\section*{Bifluoride in an acid HF film: concentration and order}

\subsection*{Premises and notation}

A uniform liquid film of water and methanol contains dissolved hydrogen fluoride. Write
\begin{equation}
h=[\mathrm{HF}],\quad f=[\mathrm{F^-}],\quad b=[\mathrm{HF_2^-}],\quad y=[\mathrm{H^+}].
\end{equation}
Here $h$ counts free, undissociated HF, and $\mathrm{H^+}$ stands for all solvated protons, whether carried by water or by methanol.

\begin{enumerate}
\item Both reactions below are at equilibrium, at fixed temperature and solvent composition.
\item The solution is ideal and dilute: activity coefficients are one, and the constants are written in concentrations.
\item The ions are $\mathrm{H^+}$, $\mathrm{F^-}$ and $\mathrm{HF_2^-}$. Solvent anions, added salts and ionic etch products are left out of the model.
\item The film is electrically neutral.
\end{enumerate}

The equilibria and their constants are
\begin{align}
\mathrm{HF}&\rightleftharpoons\mathrm{H^+}+\mathrm{F^-}, & K_1&=\frac{yf}{h}, \label{eq:k1}\\
\mathrm{HF}+\mathrm{F^-}&\rightleftharpoons\mathrm{HF_2^-}, & K_2&=\frac{b}{hf}. \label{eq:k2}
\end{align}
Thus $K_1$ is a concentration and $K_2$ an inverse concentration. The product
\begin{equation}
x=K_2h
\end{equation}
is dimensionless.

\subsection*{Step 1: the fluoride concentration}

Equation \eqref{eq:k2} gives
\begin{equation}
b=K_2hf=xf. \label{eq:bxf}
\end{equation}
Each ion carries one elementary charge, so neutrality reads
\begin{equation}
y=f+b=(1+x)f. \label{eq:charge}
\end{equation}
Insert this into \eqref{eq:k1}:
\begin{equation}
K_1h=yf=(1+x)f^2.
\end{equation}
A concentration is positive, so the positive root applies:
\begin{equation}
f=\sqrt{\frac{K_1h}{1+K_2h}}. \label{eq:f}
\end{equation}

\subsection*{Step 2: the bifluoride concentration}

Put \eqref{eq:f} into \eqref{eq:bxf}:
\begin{equation}
\boxed{\,b=[\mathrm{HF_2^-}]=K_2h\sqrt{\frac{K_1h}{1+K_2h}}\,} \label{eq:b}
\end{equation}
At fixed $h$ and $K_2$, $b\propto\sqrt{K_1}$. A medium that lowers $K_1$ alone therefore lowers $b$ by the square root of the same factor.

\subsection*{Step 3: the local order}

Define the order in free HF as the logarithmic slope at fixed $K_1$ and $K_2$:
\begin{equation}
n=\frac{\partial\ln b}{\partial\ln h}.
\end{equation}
Concentrations inside logarithms are divided by a fixed unit, which drops out of the slope. From \eqref{eq:b},
\begin{equation}
\ln b=\ln K_2+\tfrac12\ln K_1+\tfrac32\ln h-\tfrac12\ln(1+K_2h).
\end{equation}
Since $\partial\ln(1+K_2h)/\partial\ln h=x/(1+x)$,
\begin{equation}
\boxed{\,n=\frac32-\frac12\,\frac{x}{1+x}=1+\frac{1}{2(1+K_2h)}\,} \label{eq:n}
\end{equation}
The constant $K_1$ has cancelled: it sets the amount of bifluoride, while $K_2h$ sets the order.

The order falls steadily with $h$, because
\begin{equation}
\frac{\partial n}{\partial\ln h}=-\frac{x}{2(1+x)^2}<0.
\end{equation}
It passes through $5/4$ at $x=1$.

The charge balance explains the fall. By \eqref{eq:bxf} and \eqref{eq:charge}, bifluoride carries the share
\begin{equation}
\theta=\frac{b}{f+b}=\frac{x}{1+x}
\end{equation}
of the negative charge, so $n=\tfrac32-\tfrac12\theta$. When $\mathrm{F^-}$ balances the protons, $f\propto h^{1/2}$, and binding one more HF gives $h^{3/2}$. When $\mathrm{HF_2^-}$ balances them, $f$ no longer grows with $h$, and $b\propto h$.

\subsection*{Step 4: limiting laws}

Within the ideal model, \eqref{eq:b} has the limits
\begin{align}
x\to0:&\quad b\to K_2\sqrt{K_1}\,h^{3/2}, & n&\to\tfrac32, \label{eq:low}\\
x\to\infty:&\quad b\to\sqrt{K_1K_2}\;h, & n&\to1. \label{eq:high}
\end{align}
Divide each limiting law by the full result \eqref{eq:b}. The quotients are
\begin{equation}
\frac{K_2\sqrt{K_1}\,h^{3/2}}{b}=\sqrt{1+x},\qquad
\frac{\sqrt{K_1K_2}\,h}{b}=\sqrt{\frac{1+x}{x}}. \label{eq:err}
\end{equation}
Both exceed one, so each law overestimates $b$ at every finite $x>0$.

The full result bends from the $3/2$-order line to the first-order line around $x=1$, where the two limiting laws cross, and it stays below both. Plotted is $b$ in units of $\sqrt{K_1/K_2}$ against $x=K_2h$ at fixed $K_1$ and $K_2$; in these variables the curves are the same for all values of the two constants.

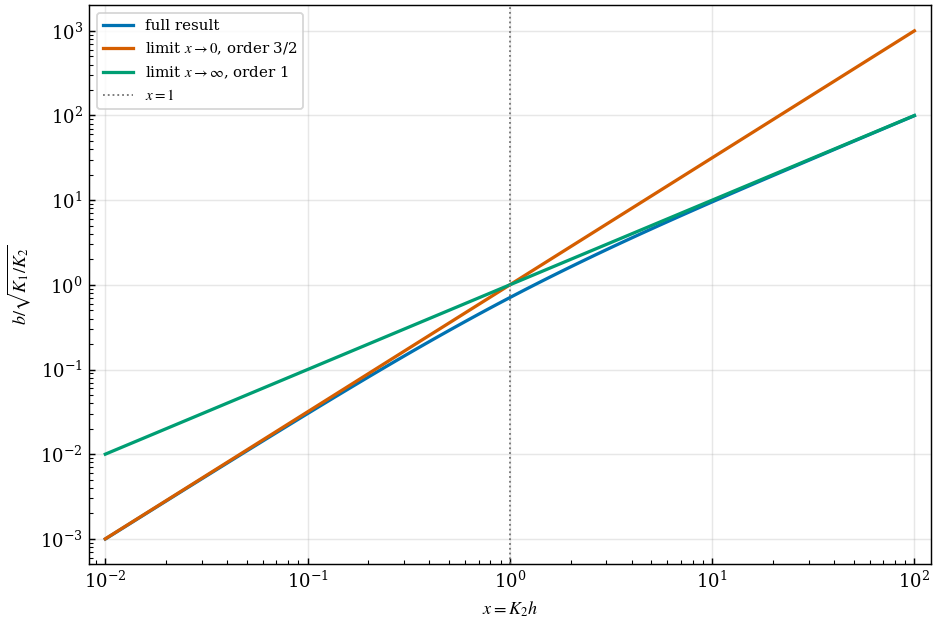

\subsection*{Step 5: order over a finite interval}

Two concentrations $h_A<h_B$ give the apparent order
\begin{equation}
\bar n=\frac{\ln(b_B/b_A)}{\ln(h_B/h_A)}
=\frac32-\frac{\ln\left[(1+x_B)/(1+x_A)\right]}{2\ln(h_B/h_A)}. \label{eq:span}
\end{equation}
This is the mean of $n$ over $\ln h$. As $n$ falls with $h$, it follows that $n_B<\bar n<n_A$.

\subsection*{Step 6: free HF is not total fluoride}

Count fluorine atoms; bifluoride holds two:
\begin{equation}
C=h+f+2b. \label{eq:C}
\end{equation}
From $b=K_2hf$, the order of $f$ in $h$ is $n-1$. Hence
\begin{equation}
\frac{\partial C}{\partial\ln h}=h+(n-1)f+2nb
=C+(n-2)f+2(n-1)b.
\end{equation}
Use $b=xf$ and $n-1=1/[2(1+x)]$:
\begin{equation}
(n-2)f+2(n-1)xf=\frac{-(1+2x)+2x}{2(1+x)}\,f=-(n-1)f.
\end{equation}
The order in total fluoride is therefore
\begin{equation}
n_C=\frac{\partial\ln b}{\partial\ln C}=\frac{n}{1-(n-1)f/C}>n. \label{eq:nC}
\end{equation}
To find its limits, write
\begin{equation}
\frac{C}{f}=1+\sqrt{\frac{h(1+K_2h)}{K_1}}+2K_2h.
\end{equation}
As $h\to0$, $f/C\to1$ and $n_C\to3$. As $h\to\infty$, $f/C\to0$ and $n_C\to1$. The range from $3/2$ to $1$ thus belongs to free HF.

\subsection*{Consequence for vapour etching}

Add two premises: the film is in equilibrium with HF gas of partial pressure $p$ under Henry's law, $h\propto p$, and the oxide etch rate is $r=kb$ with $k$ independent of $p$. Then
\begin{equation}
\frac{\partial\ln r}{\partial\ln p}=\frac{\partial\ln b}{\partial\ln h}=n.
\end{equation}
Under these premises the pressure order of the rate also falls from $3/2$ to $1$.

\subsection*{Illustration: water-methanol film with reduced $K_1$}

Take a model film with assumed constants $K_1=$ 0.1 mol\,m$^{-3}$ and $K_2=$ 0.005 m$^3$\,mol$^{-1}$. A reference film has the same $K_2$ and an assumed larger $K_1=$ 1 mol\,m$^{-3}$. Gas exchange holds free HF at $h_A=$ 100 or $h_B=$ 400 mol\,m$^{-3}$.

At $h_A$, $x_A=$ 0.500. Equation \eqref{eq:f} gives $f_A=$ 2.58 mol\,m$^{-3}$, and $b_A=x_Af_A=$ 1.29 mol\,m$^{-3}$. The same steps at $h_B$ complete the table for the reduced-$K_1$ film.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & State A & State B\\
\hline
$h$ (mol\,m$^{-3}$) & 100 & 400\\
$x=K_2h$ & 0.500 & 2\\
$[\mathrm{F^-}]$ (mol\,m$^{-3}$) & 2.58 & 3.65\\
$[\mathrm{HF_2^-}]$ (mol\,m$^{-3}$) & 1.29 & 7.30\\
$C$ (mol\,m$^{-3}$) & 105.2 & 418.3\\
$n$ & 1.333 & 1.167\\
$n_C$ & 1.344 & 1.168\\
\hline
\end{tabular}
\end{center}

Between A and B the apparent order from \eqref{eq:span} is 1.250, between the two local values. At A, the $3/2$-order law \eqref{eq:low} overestimates bifluoride by the factor 1.22.

At the same $h_A$, the reference film contains 4.08 mol\,m$^{-3}$ of bifluoride. Reducing $K_1$ multiplies this by 0.316, the square root of the ratio of the two $K_1$ values. The order at $h_A$ is 1.333 in both films, since they share $K_2h_A$.